\section*{Premises and variables}

I treat substitutional platinum $M_s$ in a silicon wafer of full thickness $d$ with two open faces. Concentrations are numbers per volume, and $x$ runs from $0$ to $d$. My premises for the exchange $M_i\rightleftharpoons M_s+I$ are these:
\begin{itemize}
\item the reaction stays in local equilibrium, and the interstitial metal $M_i$ sits at its equilibrium concentration everywhere from $t=0$;
\item self-interstitials $I$ move with a constant diffusivity $D_I$ and vanish at the faces alone, where $C_I=C_I^{eq}$ and hence $C_s=C_s^{eq}$;
\item $M_s$ is immobile, and vacancies and charge effects are left out.
\end{itemize}
Mass action then gives
\begin{equation}
C_I C_s=K,\qquad K=C_I^{eq}C_s^{eq}. \label{mass}
\end{equation}
Each new $M_s$ releases one $I$, so $C_s-C_I$ changes through the outflow of $I$ alone:
\begin{equation}
\frac{\partial (C_s-C_I)}{\partial t}=-D_I\frac{\partial^2 C_I}{\partial x^2}. \label{balance}
\end{equation}
I insert $C_I=K/C_s$. The flux becomes a gradient of $C_s$, while the left side acquires a factor $1+K/C_s^2$:
\begin{equation}
\left(1+\frac{K}{C_s^2}\right)\frac{\partial C_s}{\partial t}
=\frac{\partial}{\partial x}\left(\frac{D_I K}{C_s^2}\frac{\partial C_s}{\partial x}\right).
\end{equation}
For $C_s\gg\sqrt K$ the factor tends to one, and the effective diffusivity is
\begin{equation}
D_{\rm eff}=\frac{D_I C_I^{eq}C_s^{eq}}{C_s^2}. \label{deff}
\end{equation}

\section*{Dimensional analysis}

The midplane content $C_m$ depends on $D_I$, $C_I^{eq}$, $C_s^{eq}$, $d$ and $t$. These six quantities carry three independent dimensions: length, time and number of atoms. Metal atoms and self-interstitials share one number dimension because the reaction trades them one for one. Three groups remain, and I choose
\begin{equation}
u_m=\frac{C_m}{C_s^{eq}},\qquad \varepsilon=\frac{C_I^{eq}}{C_s^{eq}},\qquad
\tau=\varepsilon\,\frac{D_I t}{d^2}.
\end{equation}
With $\xi=x/d$, $u=C_s/C_s^{eq}$ and $w=1/u=C_I/C_I^{eq}$, the balance reads
\begin{equation}
\frac{\partial}{\partial\tau}(u-\varepsilon w)=-\frac{\partial^2 w}{\partial \xi^2},
\qquad u=w=1\ \text{at the faces}. \label{scaled}
\end{equation}

\section*{The plateau at the start}

The wafer begins without metal and with $C_I=C_I^{eq}$. Before any $I$ escapes, the reaction makes equal numbers of $M_s$ and $I$. The first plateau $u_0$ therefore obeys $u_0(u_0+\varepsilon)=\varepsilon$, with the positive root
\begin{equation}
u_0=\frac{-\varepsilon+\sqrt{\varepsilon^2+4\varepsilon}}{2}. \label{plateau}
\end{equation}
Its two limits, with their leading corrections, are
\begin{equation}
u_0\simeq\sqrt\varepsilon-\frac{\varepsilon}{2}\quad(\varepsilon\ll1),\qquad
u_0\simeq1-\frac1\varepsilon\quad(\varepsilon\gg1).
\end{equation}
For $\varepsilon\gg1$ the wafer is nearly full before outflow matters, and there is no room for a square-root law. For $\varepsilon\ll1$ the window $\sqrt\varepsilon\ll u_m\ll1$ opens.

\section*{The square-root window}

Inside the window I drop $\varepsilon w$ and let the face value of $w$ go to zero, since $w=1$ there is small against $w_m=1/u_m$. I replace position by the metal counted from the midplane,
\begin{equation}
q(\xi,\tau)=\int_{1/2}^{\xi}u\,d\xi' .
\end{equation}
Symmetry makes the midplane flux zero, so $\partial q/\partial\tau=-\partial w/\partial\xi$. Writing $w=W(q,\tau)$ and using $\partial/\partial\xi=W^{-1}\partial/\partial q$, I find that the nonlinear terms cancel:
\begin{equation}
\frac{\partial W}{\partial\tau}=\frac{\partial^2W}{\partial q^2},\qquad
\int_{-\infty}^{\infty}W\,dq=\int_0^1d\xi=1 .
\end{equation}
The range of $q$ is infinite because $u$ diverges at the faces in this limit. As $u_0\to0$ the initial $W$ shrinks to a point of unit weight, so
\begin{equation}
W=\frac{e^{-q^2/4\tau}}{\sqrt{4\pi\tau}},\qquad
\xi-\frac12=\frac12\,{\rm erf}\left(\frac{q}{2\sqrt\tau}\right). \label{kernel}
\end{equation}
At $q=0$ this gives $u_m=1/W=2\sqrt{\pi\tau}$. In dimensional form,
\begin{equation}
C_m=\frac2d\sqrt{\pi D_I C_I^{eq}C_s^{eq}\,t}. \label{main}
\end{equation}
The full profile is $C_s=C_m e^{v^2}$ with ${\rm erf}(v)=2x/d-1$.

\section*{Correction from below: interstitial storage}

Now I restore $\varepsilon w$, still with $w\to0$ at the faces. I redefine $q$ as the integral of $u-\varepsilon w$ and follow its mean square $S=\int_0^1q^2d\xi$. One integration by parts, with $uw=1$, gives
\begin{equation}
\frac{dS}{d\tau}=2-2\varepsilon\int_0^1w^2d\xi .
\end{equation}
To leading order $d\xi=W\,dq$, and the last integral is
\begin{equation}
\int_{-\infty}^{\infty}W^3dq=\frac{1}{4\pi\sqrt3\,\tau}.
\end{equation}
Its time integral is a logarithm. Even disturbances of the kernel decay relative to it as $\tau^{-k}$ with $k=1,2,\dots$, since fixed thickness excludes $k=0$. The drive has relative size $\varepsilon/\tau$ and resonates with $k=1$, which is a shift of the clock. The logarithm therefore enters through $\tau\to S/2$, and $u_m^2=4\pi\tau$ becomes
\begin{equation}
C_m^2=\frac{4\pi D_I K t}{d^2}-\frac{K}{\sqrt3}\ln\frac{D_I t}{d^2}+\beta K+\dots \label{storage}
\end{equation}
This argument does not fix the pure number $\beta$. The logarithmic term lowers $C_m$ once $D_It>d^2$.

A wafer that already holds a uniform content $C_0$, with $\sqrt K\ll C_0\ll C_s^{eq}$, has a closed answer. The initial $W$ is a box of width $C_0/C_s^{eq}$ and unit area. Spreading it with the heat kernel gives
\begin{equation}
C_m=\frac{C_0}{{\rm erf}(z)},\qquad z=\frac{C_0d}{4\sqrt{D_IKt}} .
\end{equation}
For large $z$ the midplane keeps $C_0$, and the leading correction is the factor $1+{\rm erfc}(z)$. For small $z$,
\begin{equation}
C_m^2\simeq\frac{4\pi D_IKt}{d^2}+\frac{\pi}{6}C_0^2 .
\end{equation}
The crossover lies at $t=C_0^2d^2/(4\pi D_IK)$, where the square-root law equals $C_0$.

\section*{Correction from above: the finite face content}

Next I set $\varepsilon\to0$ but keep $w=1$ at the faces. Let $U=2\sqrt{\pi\tau}$ be the uncorrected $u_m$. A constant also solves the heat equation, so I try $W+a$ with $a$ varying slowly, on $|q|<2v\sqrt\tau$. The half thickness and the face value require
\begin{equation}
2av\sqrt\tau=\frac12{\rm erfc}(v),\qquad \frac{e^{-v^2}}{2\sqrt{\pi\tau}}+a=1 .
\end{equation}
For large $v$, ${\rm erfc}(v)\simeq e^{-v^2}/(v\sqrt\pi)$. The first condition turns into $e^{-v^2}/(2\sqrt{\pi\tau})=2av^2$, and the second then gives $a\simeq1/(2v^2)$ with $v^2\simeq\ln(1/U)$. Over one doubling of $\tau$ the relative change of $a$ is of order $1/v^2$, which justifies the slow variation at this order. From $1/u_m=1/U+a$,
\begin{equation}
u_m\simeq U\left[1-\frac{U}{2\ln(1/U)}\right],\qquad U\ll1 . \label{cap}
\end{equation}

Apart from logarithms, the relative storage correction scales as $\varepsilon/U^2$ and the relative face correction as $U$. Their magnitudes match at
\begin{equation}
U\sim\varepsilon^{1/3},\qquad C_m\sim (C_s^{eq})^{2/3}(C_I^{eq})^{1/3},
\end{equation}
and the departure from the law there also scales as $\varepsilon^{1/3}$.

\section*{Approach to saturation}

Near the end I write $w=1+y$ and expand (\ref{scaled}) to second order in $y$:
\begin{equation}
(1+\varepsilon)\frac{\partial y}{\partial\tau}=\left(1+\frac{2y}{1+\varepsilon}\right)\frac{\partial^2y}{\partial\xi^2}.
\end{equation}
The slowest mode is $y=A\sin(\pi\xi)\,e^{-t/t_L}$, with
\begin{equation}
t_L=\frac{d^2}{\pi^2D_I}\,\frac{C_s^{eq}+C_I^{eq}}{C_I^{eq}} .
\end{equation}
Let $Y=Ae^{-t/t_L}$. The quadratic term drives a response $Y^2p(\xi)/(1+\varepsilon)$, where $p''+2\pi^2p=2\pi^2\sin^2\pi\xi$ and $p$ vanishes at the faces:
\begin{equation}
p=\cos^2\pi\xi-\frac{\cos[\sqrt2\,\pi(\xi-1/2)]}{\cos(\pi/\sqrt2)} .
\end{equation}
At the midplane this leaves
\begin{equation}
\frac{C_s^{eq}}{C_m}\simeq1+Y-\frac{Y^2}{(1+\varepsilon)\cos(\pi/\sqrt2)} .
\end{equation}
The amplitude $A$ carries the earlier history. Since $\cos(\pi/\sqrt2)<0$, the second-order term is positive.

\section*{Crossovers, parameter by parameter}

I define a crossover as the point where two limiting laws, extended, are equal. For $\varepsilon\ll1$ the square-root law meets the plateau $\sqrt K$ at $t_1$ and saturation at $t_2$:
\begin{equation}
t_1=\frac{d^2}{4\pi D_I},\qquad t_2=\frac{d^2}{4\pi D_I}\,\frac{C_s^{eq}}{C_I^{eq}} .
\end{equation}
Solved for each parameter in turn, with the others held fixed:
\begin{itemize}
\item \textbf{Thickness.} $C_m\propto d^{-1}$ between $d=\sqrt{4\pi D_It\,\varepsilon}$, below which the wafer saturates, and $d=\sqrt{4\pi D_It}$, above which the midplane stays on the plateau.
\item \textbf{Diffusivity.} $C_m\propto D_I^{1/2}$ between $d^2/(4\pi t)$ and $d^2/(4\pi t\varepsilon)$, with the plateau below and saturation above.
\item \textbf{Interstitial equilibrium content.} $C_m\propto(C_I^{eq})^{1/2}$ up to $C_s^{eq}d^2/(4\pi D_It)$, then $C_m\to C_s^{eq}$. There is no lower crossover, because plateau and square-root law scale alike.
\item \textbf{Metal solubility.} $C_m\to C_s^{eq}$ below $4\pi D_IC_I^{eq}t/d^2$, and $C_m\propto(C_s^{eq})^{1/2}$ above it.
\end{itemize}
The last two entries assume $t\gg t_1$.

\section*{Numbers for the wafer}

I take $d=$ 250 $\mu$m at 900 $^\circ$C. The transport and equilibrium data are assumed model parameters for that temperature: $D_I=$ 10⁻⁶ cm$^2$/s, $C_I^{eq}=$ 10¹⁰ cm$^{-3}$ and $C_s^{eq}=$ 10¹⁶ cm$^{-3}$. The results below are therefore the model's, not measured properties of platinum in silicon.

These values give $\varepsilon=$ 1.00 × 10⁻⁶ and a plateau of 1.00 × 10¹³ cm$^{-3}$. The window runs from $t_1=$ 49.7 s to $t_2=$ 4.97 × 10⁷ s, and the final relaxation time is $t_L=$ 6.33 × 10⁷ s. Three anneals inside the window give the following, where ``storage'' is the logarithmic term of (\ref{storage}) as a fractional loss of $C_m$, and ``face'' is the loss from (\ref{cap}).

\begin{center}
\begin{tabular}{cccc}
$t$ (s) & $C_m$ (cm$^{-3}$) & storage (\%) & face (\%)\\
\hline
3600 & 8.51 × 10¹³ & 0.70 & 0.089\\
14400 & 1.70 × 10¹⁴ & 0.31 & 0.21\\
57600 & 3.40 × 10¹⁴ & 0.11 & 0.50
\end{tabular}
\end{center}

The $C_m$ column is the uncorrected law (\ref{main}). The constant term of (\ref{storage}) adds a further fractional change $\beta K/(2C_m^2)$, which is $\beta$ times 0.69\,\% in the first row. The storage term is the larger of the two tabulated losses in the first row and the smaller in the last. The balance estimate $(C_s^{eq})^{2/3}(C_I^{eq})^{1/3}$ comes to 1.00 × 10¹⁴ cm$^{-3}$, which lies between the first and last entries of the $C_m$ column.

For the middle anneal, the thickness crossovers are 4.25 $\mu$m and 4250 $\mu$m. The solubility crossover is 2.90 × 10¹² cm$^{-3}$, and that in $C_I^{eq}$ is 3.45 × 10¹³ cm$^{-3}$. The chosen wafer lies between the two thickness limits, so halving $d$ at fixed $t$ doubles $C_m$ at leading order, while doubling $C_m$ at fixed $d$ takes four times the anneal.

The square-root law (\ref{main}) is compared with its two limits, the plateau $\sqrt K$ and saturation at $C_s^{eq}$, as the anneal time varies at fixed $d=$ 250 $\mu$m, $D_I=$ 10⁻⁶ cm$^2$/s, $C_I^{eq}=$ 10¹⁰ cm$^{-3}$ and $C_s^{eq}=$ 10¹⁶ cm$^{-3}$. The extended law meets the plateau at $t_1=$ 49.7 s and saturation at $t_2=$ 4.97 × 10⁷ s, and between these crossings it rises from one limit to the other.

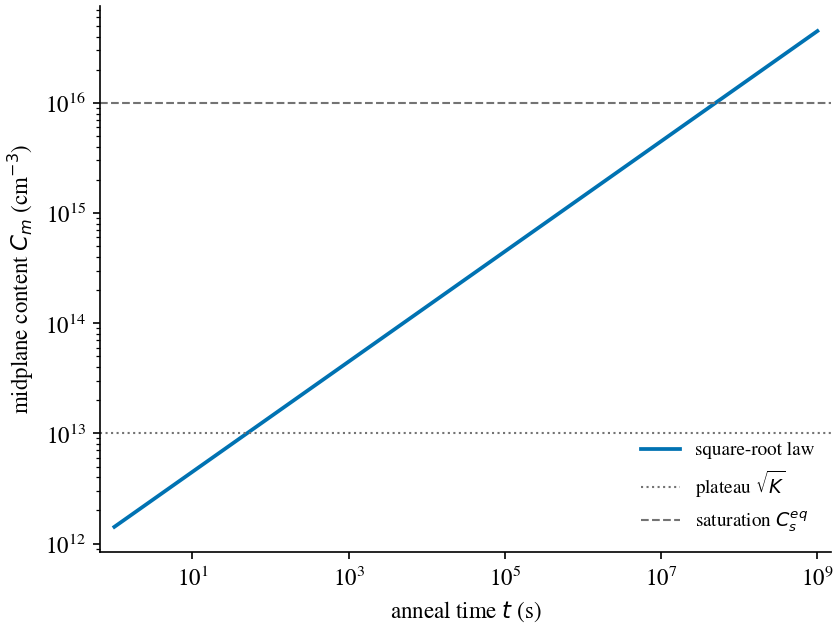

